# Bare area between Cu$_6$Sn$_5$ scallops after the copper film is exhausted

## Statement

Liquid solder has consumed a thin copper film and left a volume $w$ of compound per unit pad area on a flat, inert barrier. The compound forms hemispherical scallops of equal radius $R$, with their centres in the barrier plane. Where hemispheres overlap, the compound is their union. The pad is treated as an unbounded plane. Let $\theta$ be the fraction of the barrier in contact with compound, $b=1-\theta$ the bare fraction, and $x=R/w$.

**Bare-area law.** For any arrangement of the scallops,

$$\theta\le\frac{3w}{2R},\qquad b\ge 1-\frac{3}{2x},\tag{1}$$

with equality when their bases do not overlap. Coarsening at fixed $w$ beyond $R=3w/2$ must therefore expose the barrier.

**Thresholds.** The value $x=3/2$ is sufficient for exposure, but the barrier can open earlier. Two further values matter:

$$x_0=\frac{36\sqrt3}{\pi\,(27\sqrt3-32)},\qquad x_1=\frac{3\sqrt3}{\pi}.\tag{2}$$

Scallops without overlap require $x\ge x_1$, which is 1.654. Scallops on a triangular lattice first expose the barrier at $x_0$, which is 1.344, and pass through the following regimes.

| Range | State of the layer | Bare fraction $b$ |
|---|---|---|
| $1<x\le x_0$ | closed | $0$ |
| just above $x_0$ | small holes | $C\,(x/x_0-1)^2$, with $C$ = 4.49 |
| just below $x_1$ | narrow necks | $1-\frac{3}{2x}\left[1-\frac4\pi(1-x/x_1)^{3/2}\right]$ |
| $x\ge x_1$ | separate scallops | $1-\frac{3}{2x}$ |

**Time.** If $R^3$ grows linearly with the time $t$ spent molten, the time from first opening to any given bare fraction is proportional to $w^3$. The bare fraction starts as $t^2$, and the coverage ends as $t^{-1/3}$.

**Spalling.** Exposure brings the liquid to the edge of the compound–barrier interface, from where it can undercut a scallop. With a compound–liquid interface energy $\gamma$, an equilibrium hemisphere is still bound by the work $2(2^{1/3}-1)\pi\gamma R^2$. The binding vanishes as $(\pi-\varphi)^4$ when the contact angle $\varphi$ of the compound approaches $\pi$.

## Premises and dimensionless groups

The copper film has the initial thickness $h$, and the bump holds a solder volume $H$ per unit pad area. The liquid is assumed to saturate after dissolving a copper volume $c$ per unit solder volume. Each unit volume of the remaining copper is assumed to give a volume $\beta$ of compound. The copper balance is then

$$w=\beta\,(h-cH)=\beta h\,(1-\varepsilon),\qquad \varepsilon=\frac{cH}{h}<1.\tag{3}$$

The liquid is taken to be saturated during each later reflow, so $w$ stays constant.

For a given shape and arrangement, the geometry contains the two lengths $R$ and $w$. The number $n$ of scallops per area is fixed by them through the compound volume. The pure number $\theta$ is thus a function of $x$ alone.

A coarsening constant $K$, a volume per time, adds the group $Kt/w^3$. The relative spread $s$ of the radii and the angle $\varphi$ are already dimensionless. Detachment at temperature $T$ adds the energy ratio $\gamma R^2/(k_BT)$. The film and the bump enter the coverage through $w$, whose dependence on bump size is carried by $\varepsilon$.

## Proof of the law

A separate hemisphere has the volume $2\pi R^3/3$ and the base $\pi R^2$. Hence

$$w=\tfrac23\pi R^3n,\qquad \theta=\pi R^2n=\frac{3w}{2R}.$$

To include overlap, assign each point of the barrier to its nearest centre. The resulting cells are convex. At a distance $r<R$ from the centre of a cell, the compound has the height $\sqrt{R^2-r^2}$.

Along any ray from the centre, the covered part of the cell extends to some distance $\rho\le R$. With $q=\sqrt{1-\rho^2/R^2}$, the mean height over a narrow wedge about this ray is

$$\frac{2}{\rho^2}\int_0^\rho\sqrt{R^2-r^2}\;r\,dr=\frac{2R}{3}\,\frac{1-q^3}{1-q^2}=\frac{2R}{3}\left(1+\frac{q^2}{1+q}\right).$$

This is at least $2R/3$, and it equals $2R/3$ when the ray reaches the rim without meeting a neighbour. Summing over all wedges gives $w\ge 2R\theta/3$, which is Eq. (1).

By Thue's theorem, equal discs that do not overlap cover at most the fraction $\pi/(2\sqrt3)$ of a plane. Inserting this in $\theta=3/(2x)$ gives $x\ge x_1$. Separate equal hemispheres therefore leave at least 9.31 % of the barrier bare.

## Small and large scallops

Place the centres on a triangular lattice of spacing $2a$, and put $u=a/R$. Each cell is a hexagon of area $2\sqrt3\,a^2$, with its corners at the distance $2a/\sqrt3$ from the centre. The layer is closed as long as the corners are covered, that is, for $u\le u_0=\sqrt3/2$.

The ratio $w/R=1/x$ is the cell average of $\sqrt{1-r^2/R^2}$, counted as zero where $r>R$. Enlarging the cell lowers this average, so $x$ rises monotonically with $u$.

### The closed layer

For $u\ll1$ the square root can be expanded. The mean of $r^2$ over the hexagon is $5a^2/9$, which gives

$$x=1+\tfrac{5}{18}u^2+O(u^4).$$

The lower limit $x\to1$ is a flat layer of thickness $w$.

### The perforated layer

For $u_0\le u\le1$, each of the six cell walls cuts from the hemisphere half a spherical cap, of volume $\pi R^3(1-u)^2(2+u)/6$. It cuts from the base a circular segment of area $R^2S(u)$, where

$$S(u)=\arccos u-u\sqrt{1-u^2}.$$

The six pieces do not overlap, because the corners lie on or outside the rim. Subtracting them and dividing by the cell area gives the coverage curve in parametric form:

$$x=\frac{2\sqrt3\,u^2}{\pi\,(3u-u^3-4/3)},\qquad \theta=\frac{\pi-6S(u)}{2\sqrt3\,u^2}.\tag{4}$$

The end points $u=u_0$ and $u=1$ give the two values in Eq. (2). At $x=3/2$, Eq. (4) has the solution $u$ = 0.946, and 3.22 % of the barrier is already bare.

The expansions at both ends use the logarithmic slope

$$g(u)=\frac{d\ln x}{d\ln u}=\frac{u^3+3u-8/3}{3u-u^3-4/3}.$$

**First opening.** The bare area of a cell is $R^2B(u)$, with $B=2\sqrt3\,u^2-\pi+6S$. Its derivative is $B'=4\sqrt3\,u-12\sqrt{1-u^2}$. At $u_0$ both $B$ and $B'$ vanish, and $B''=16\sqrt3$. To leading order, therefore, $b=4(u/u_0-1)^2$. Since $x/x_0-1=g(u_0)(u/u_0-1)$ to first order,

$$b\simeq C\left(\frac{x}{x_0}-1\right)^2,\qquad C=\frac{4}{g(u_0)^2}=4\left(\frac{27\sqrt3-32}{45\sqrt3-64}\right)^2.\tag{5}$$

**Separation.** Put $u=1-\eta$ with $\eta\ll1$. From $dS/du=-2\sqrt{1-u^2}$ follows $S\simeq(4\sqrt2/3)\,\eta^{3/2}$, while the volume cut off is of order $\eta^2$. Because $g(1)=2$, we have $1-x/x_1\simeq2\eta$. The leading correction to the equality in Eq. (1) is then

$$\theta=\frac{3}{2x}\left[1-\frac4\pi\left(1-\frac{x}{x_1}\right)^{3/2}+O(\eta^2)\right].\tag{6}$$

### Separate scallops

For $x\ge x_1$ nothing is cut off, and $\theta=3/(2x)$ holds without correction. Bare and covered areas are equal at $x=3$. The volume balance gives $u=\sqrt{x/x_1}$, so the spacing grows as $R^{3/2}$ and the number density falls as $R^{-3}$.

The bare fraction $b$ of the triangular lattice is plotted against $x$, together with the lower bound of Eq. (1) and the narrow-neck form of Eq. (6). The barrier opens at $x_0$ = 1.344 and is already 3.22 % bare at $x=3/2$, where the bound only begins to rise from zero. The three curves merge at $x_1$ = 1.654, where the scallops separate with 9.31 % of the barrier bare.

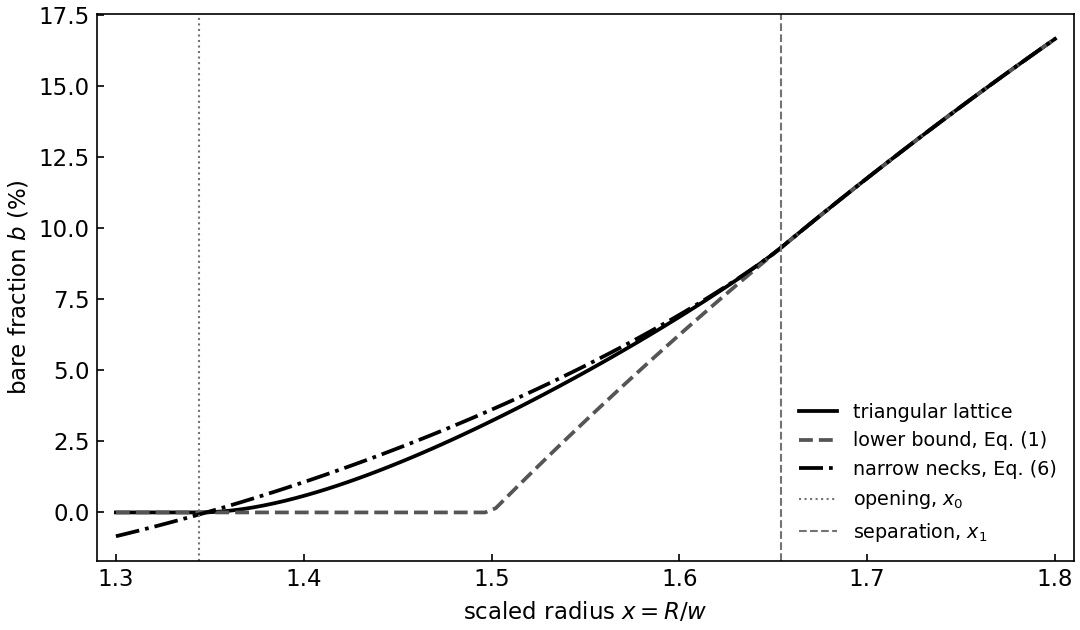

## Short and long times

Assume that the array stays triangular while its number density falls, and that the radius follows

$$R^3=R_0^3+Kt,\qquad R_0=x_0w,$$

with an assumed constant $K$. The time $t$ is the molten time accumulated since the first opening, and the film is taken to be exhausted by $t=0$. Then

$$x=x_0\left(1+\frac t\tau\right)^{1/3},\qquad \tau=\frac{x_0^3w^3}{K}.\tag{7}$$

For $t\ll\tau$ we have $x/x_0-1\simeq t/(3\tau)$, and Eq. (5) gives

$$b\simeq\frac C9\left(\frac t\tau\right)^2.$$

The radius passes $3w/2$ at $t/\tau$ = 0.390. The scallops separate at $t_1=(x_1^3-x_0^3)\,w^3/K$, or $t_1/\tau$ = 0.863. Thus $\tau$ sets the crossover between the perforated layer and separate scallops.

For $t\gg\tau$, Eqs. (1) and (7) give

$$\theta=\frac{3w}{2(Kt)^{1/3}}\left[1-\frac{\tau}{3t}+O\!\left(\frac{\tau^2}{t^2}\right)\right].$$

Half of the barrier is bare at

$$t_{1/2}=(27-x_0^3)\,\frac{w^3}{K}.\tag{8}$$

Each bare fraction between 0 and 1 corresponds to one value of $x$, so by Eq. (7) the time to reach it is a fixed multiple of $w^3/K$.

## Small and large bumps

By Eq. (3), each of these times is proportional to $h^3(1-\varepsilon)^3$. At fixed bump size its sensitivity to the film thickness is

$$\frac{\partial\ln t_{1/2}}{\partial\ln h}=\frac{3}{1-\varepsilon}.$$

For a small bump or a thick film, $\varepsilon\ll1$, the times scale as $h^3$ with the correction factor $1-3\varepsilon$. Dissolution halves them at $\varepsilon=1-2^{-1/3}$, which is 0.206.

As $\varepsilon\to1$ the times vanish as $(h-cH)^3$. For $\varepsilon\ge1$ the liquid can hold all the copper, so no compound remains in equilibrium and the barrier is bare without any coarsening.

## Narrow and broad size distributions

For separate hemispheres of unequal radii, $w=\tfrac23\pi n\langle R^3\rangle$ and $\theta=\pi n\langle R^2\rangle$, where the brackets denote number averages. Therefore

$$\theta=\frac{3w}{2}\,\frac{\langle R^2\rangle}{\langle R^3\rangle}.$$

The covariance of $R$ and $R^2$ is non-negative, so $\langle R^3\rangle\ge\langle R\rangle\langle R^2\rangle$. Equation (1) thus remains a bound when $R$ is replaced by the mean radius.

Assume a log-normal distribution whose standard deviation is $s\langle R\rangle$. Its moments are $\langle R^k\rangle=\langle R\rangle^k(1+s^2)^{k(k-1)/2}$, and so

$$\theta=\frac{3w}{2\langle R\rangle}\,\frac{1}{(1+s^2)^2}.\tag{9}$$

The last factor is $1-2s^2$ to leading order for $s\ll1$, and $s^{-4}(1-2/s^2)$ for $s\gg1$. The two leading powers cross at $s=1$.

## Contact angle and detachment

Let each separate scallop relax at fixed volume, with isotropic interface energies and without gravity or flow. The assumed energies are $\gamma$ for compound–liquid, $\gamma_{cb}$ for compound–barrier and $\gamma_{lb}$ for liquid–barrier. The scallop becomes a spherical cap. Its contact angle, measured in radians through the compound, obeys Young's equation

$$\gamma\cos\varphi=\gamma_{lb}-\gamma_{cb}.$$

A cap with the radius of curvature $r_c$ has the volume $\tfrac43\pi r_c^3f$, where

$$f(\varphi)=\tfrac14\left(2-3\cos\varphi+\cos^3\varphi\right).$$

Let $R$ now denote the radius of the hemisphere of equal volume, so that $r_c=R\,(2f)^{-1/3}$. The base has the area $\pi r_c^2\sin^2\varphi$. For caps that do not touch,

$$\theta=\frac{3w}{2R}\,G(\varphi),\qquad G=\frac{\sin^2\varphi}{(2f)^{2/3}}.\tag{10}$$

Integrating $f'=\tfrac34\sin^3\varphi$ gives $f\simeq\tfrac{3}{16}\varphi^4(1-\varphi^2/3)$ at small angles. With $\delta=\pi-\varphi$, the symmetry $f(\pi-\delta)=1-f(\delta)$ supplies the opposite limit. The three regimes are:

| Shape | Angle | $G$ |
|---|---|---|
| flat lens | $\varphi\ll1$ | $\left(\frac{8}{3\varphi}\right)^{2/3}(1-\varphi^2/9)$ |
| near a hemisphere | $\varphi\approx\pi/2$ | $1-(\varphi-\pi/2)$ |
| near a sphere | $\delta\ll1$ | $2^{-2/3}\,\delta^2\,(1-\delta^2/3)$ |

Measured from a barrier wholly covered by liquid, the energy of one cap is

$$E=2\pi r_c^2\gamma(1-\cos\varphi)-\pi r_c^2\gamma\cos\varphi\,\sin^2\varphi=4\pi r_c^2\gamma f=2^{4/3}\pi\gamma R^2f^{1/3}.$$

A free sphere of the same volume has $f=1$. The work of detachment is the difference,

$$W=2^{4/3}\pi\gamma R^2\left(1-f^{1/3}\right).\tag{11}$$

Setting $f=1/2$ gives the value stated for a hemisphere. At fixed $w$ and $\varphi$, coarsening raises the work per scallop as $R^2$ and lowers the work per pad area, $nW$, as $1/R$.

Since $f$ rises with $\varphi$, the work falls monotonically with the angle. For $\delta\ll1$,

$$W\simeq2^{4/3}\pi\gamma R^2\,\frac{\delta^4}{16}\left(1-\frac{\delta^2}{3}\right).$$

For $\gamma R^2\gg k_BT$, it drops to the thermal energy at

$$\delta_T=\left(\frac{16\,k_BT}{2^{4/3}\pi\gamma R^2}\right)^{1/4}.\tag{12}$$

If $\gamma_{cb}>\gamma+\gamma_{lb}$, Young's equation has no solution. Replacing the compound–barrier interface by a layer of liquid then lowers the energy by $\gamma_{cb}-\gamma-\gamma_{lb}$ per unit area. In that case the scallops can spall with a gain in energy once the liquid has reached the barrier.

## Numbers for a Sn–Ag–Cu bump on Cu/TiW

Take a copper film of 0.6 µm on TiW, a solder volume per pad area of 40 µm, and reflows that each keep the bump molten for 60 s at 520 K. The TiW is modelled as the inert barrier. The assumed parameters are $\beta$ = 2.8, $c$ = 0.005 and $K$ = 0.04 µm³/s. All results below belong to this model.

Equation (3) gives $\varepsilon$ = 0.333 and $w$ = 1.12 µm of Cu$_6$Sn$_5$. The barrier opens at a radius of 1.51 µm, the bound $3w/2$ lies at 1.68 µm, and the scallops separate at 1.85 µm. The time scale is $\tau$ = 85.3 s.

| Reflows since first opening | $R$ (µm) | $x$ | Bare fraction (%) |
|---|---|---|---|
| 1 | 1.80 | 1.61 | 7.10 |
| 2 | 2.02 | 1.80 | 16.7 |
| 5 | 2.49 | 2.22 | 32.5 |
| 10 | 3.02 | 2.69 | 44.3 |
| 20 | 3.72 | 3.32 | 54.8 |

The first row lies in the perforated regime and follows from Eq. (4). Its bare fraction exceeds the bound of Eq. (1), which is 6.56 %. The other rows have $x>x_1$.

Changing the film thickness under the same bump gives, by Eqs. (3) and (8):

| $h$ (µm) | $\varepsilon$ | $w$ (µm) | $t_1$ (s) | $t_{1/2}$ (reflows) |
|---|---|---|---|---|
| 0.4 | 0.500 | 0.560 | 9.20 | 1.80 |
| 0.6 | 0.333 | 1.12 | 73.6 | 14.4 |
| 1.0 | 0.200 | 2.24 | 589 | 115 |

Return to the 0.6 µm film after 10 reflows. An assumed spread $s$ = 0.3 at the same mean radius raises the bare fraction from 44.3 % to 53.1 %, by Eq. (9). If equal scallops instead relax to an assumed angle of 2.5 rad, Eq. (10) raises it to 87.2 %.

With an assumed $\gamma$ of 0.1 J/m², Eq. (11) gives $W/(k_BT)$ = 2.1 × 10⁸ for a hemisphere and 9.3 × 10⁶ for the relaxed cap. Both remain bound although the barrier is exposed. By Eq. (12), the binding falls to $k_BT$ when the contact angle comes within 0.011 rad of $\pi$.